# Static and frequency-dependent parts of a correlation shift

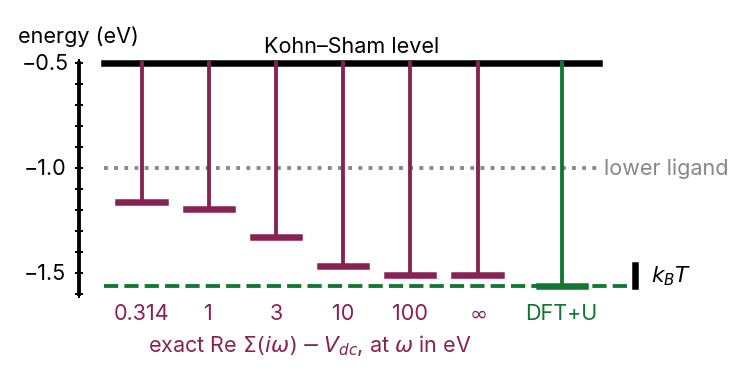

In a solid or molecule with strongly interacting electrons, the interaction shifts the energy of a correlated orbital away from its Kohn–Sham value. The self-energy $\Sigma(i\omega)$ describes this shift as a function of the imaginary frequency $i\omega$. The double-counting potential $V_{dc}$ removes the part already included in the Kohn–Sham level. DFT+U replaces the result by one constant, obtained from a mean-field (Hartree–Fock) treatment.

The figure compares the two for the lower orbital of a small model: two correlated orbitals and two ligand levels, solved exactly and, without magnetic order, by DFT+U. The opposite-spin repulsion is $U=3$ eV and $k_BT=0.10$ eV.

**Largest effect: the shift itself.** Every purple mark and the green one lie on the other side of the dotted ligand level from the Kohn–Sham level. The reversed order therefore does not depend on which of the drawn shifts is used. The depth below the ligand does: it more than triples from the first purple mark to the green one.

**Intermediate effect: frequency dependence.** The black $k_BT$ bar fits between three and four times into the descent from the first purple mark to the one at $\infty$. At high frequency an electron meets only the average field of the others. At lower frequency their response matters too, and here it weakens the shift. DFT+U has no such response.

**Small effect: the occupation.** At infinite frequency, the exact shift and the DFT+U shift obey the same formula,

$$V=(U-J)\left(\tfrac12-n\right),\qquad U-J=2.5\ \text{eV},$$

where $J$ is the exchange parameter and $n$ the orbital's occupation per spin. Only $n$ differs. The gap between the $\infty$ mark and the green dashed line is about half the $k_BT$ bar, or 0.05 eV. The occupations therefore differ by about $0.05/2.5=0.02$ electrons per spin, with the fuller orbital in DFT+U.

**Range.** In the real part, which the marks show, the two errors of DFT+U are of similar size near $\omega=10$ eV: that purple mark lies nearly as far above the $\infty$ mark as the dashed line lies below it. The real part approaches its limit as $1/\omega^2$, so the last two purple marks look level. The imaginary part, also absent from DFT+U, dies away more slowly, as $1/\omega$. It is 0.14 eV in size at 10 eV, nearly three times the occupation error, but only 0.02 eV at 100 eV, less than half of it. Taken as a whole, the missing frequency dependence is therefore the larger error up to some tens of eV. Above that, the small difference in occupation dominates.

The marks are not excitation energies: they contain only the real part of $\Sigma$, and coupling to the ligands has yet to be added.